For a 10% tolerance, you can take the range straight off the plot, and the shape of the curves tells you what to do outside it. The formula under test is $R\approx G^2/\delta^2$. Here $G=4\pi r_e\sigma/q$ is the amplitude reflected by one full layer with $\sigma$ electrons per area, $r_e$ is the classical electron radius, and $\delta=|q-q_B|\,d$ is the phase distance from the Bragg point $q_B$. The solid curves come from a model that stacks the layers as thin sheets, including multiple reflection and absorption. Surface A exposes three successive levels, on 20, 50 and 30% of its area from the bottom up.

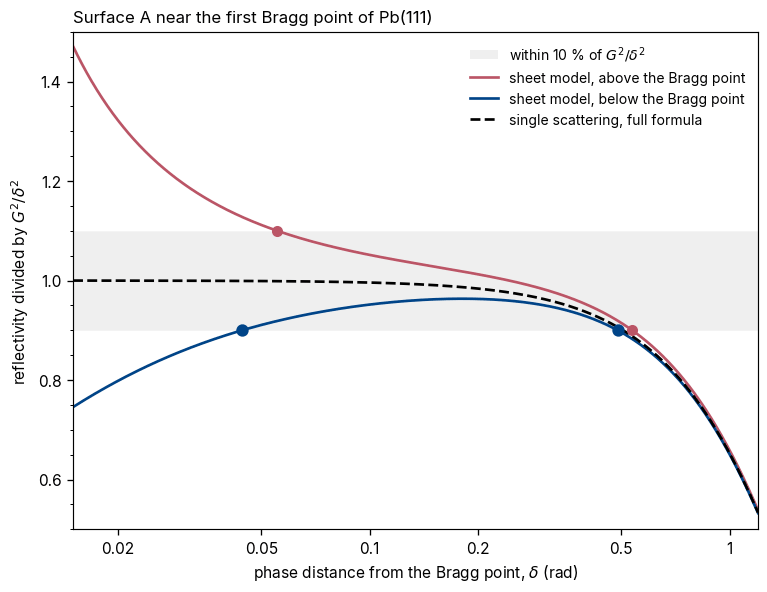

**Reading the range.** Each solid curve has two dots where it crosses an edge of the grey band. To get one range for both sides of the Bragg point, take the inner dot of each pair: salmon on the left, blue on the right. Rounded inward, that gives

$$0.06\lesssim\delta\lesssim0.48 .$$

With $d=0.286$ nm, this means staying between about 0.21 and 1.7 nm⁻¹ from the Bragg point.

**The outer limit comes from the surface.** On the right, the dashed curve falls with the solid ones. It contains only single scattering, so the shortcut is what fails there: it has dropped the interference between terraces. Expanding the full formula gives

$$\frac{R}{G^2/\delta^2}\approx1-\left(s^2-\tfrac1{12}\right)\delta^2,$$

where $s^2$ is the variance of the surface height in layers. For these fractions $s^2=0.49$, so a 10% loss is expected at $\delta\approx\sqrt{0.1/0.407}\approx0.50$, right between the two dots. A rougher surface pulls this limit inward.

The remedy is cheap: use the full single-scattering expression,

$$R=G^2\cot^2(\delta/2)\,(0.13+0.12\cos\delta).$$

It follows the sheet model out to the right edge of the plot. Don't carry that on to $\delta=\pi$, though: this expression vanishes there, and small corrections take over.

**The inner limit comes from the crystal.** On the left, the dashed curve stays flat while the solid curves split, so the full single-scattering formula won't help. Refraction moves the centre of the strong reflection to about $2G$ above the nominal Bragg point. Measuring $\delta$ from the wrong centre gives a relative error of about $\pm4G/\delta$, positive above and negative below. With $G\approx0.00125$, that reaches 10% near $\delta=40G\approx0.05$, between the two left-hand dots.

This model lets all 82 electrons per atom scatter backward at full strength, which overstates $G$. A realistic, smaller $G$ would move the inner limit closer to the Bragg point.

**If you have data on both sides,** use the opposite signs. Divide each reflectivity by its own $G^2/\delta^2$, then take the geometric mean at equal $\delta$. At $\delta=0.02$ I read about 1.32 and 0.80, so

$$\sqrt{1.32\times0.80}\approx1.03 .$$

Each side alone is off by 20% or more, but the pair is good to about 3%.

**If you need better than 10%,** redraw the band in your head before quoting a range. For 3%, its lower edge is at 0.97. Compare that with the top of the blue hump: below the Bragg point, no usable interval is left. The salmon curve does cross 1 exactly, but look at the dashed curve at the same $\delta$. It has already dropped, so the perfect agreement there is two errors cancelling. I wouldn't use that crossing as a calibration point, because one error depends on $G$ and the other on the roughness, and they won't cancel at the same place for another surface.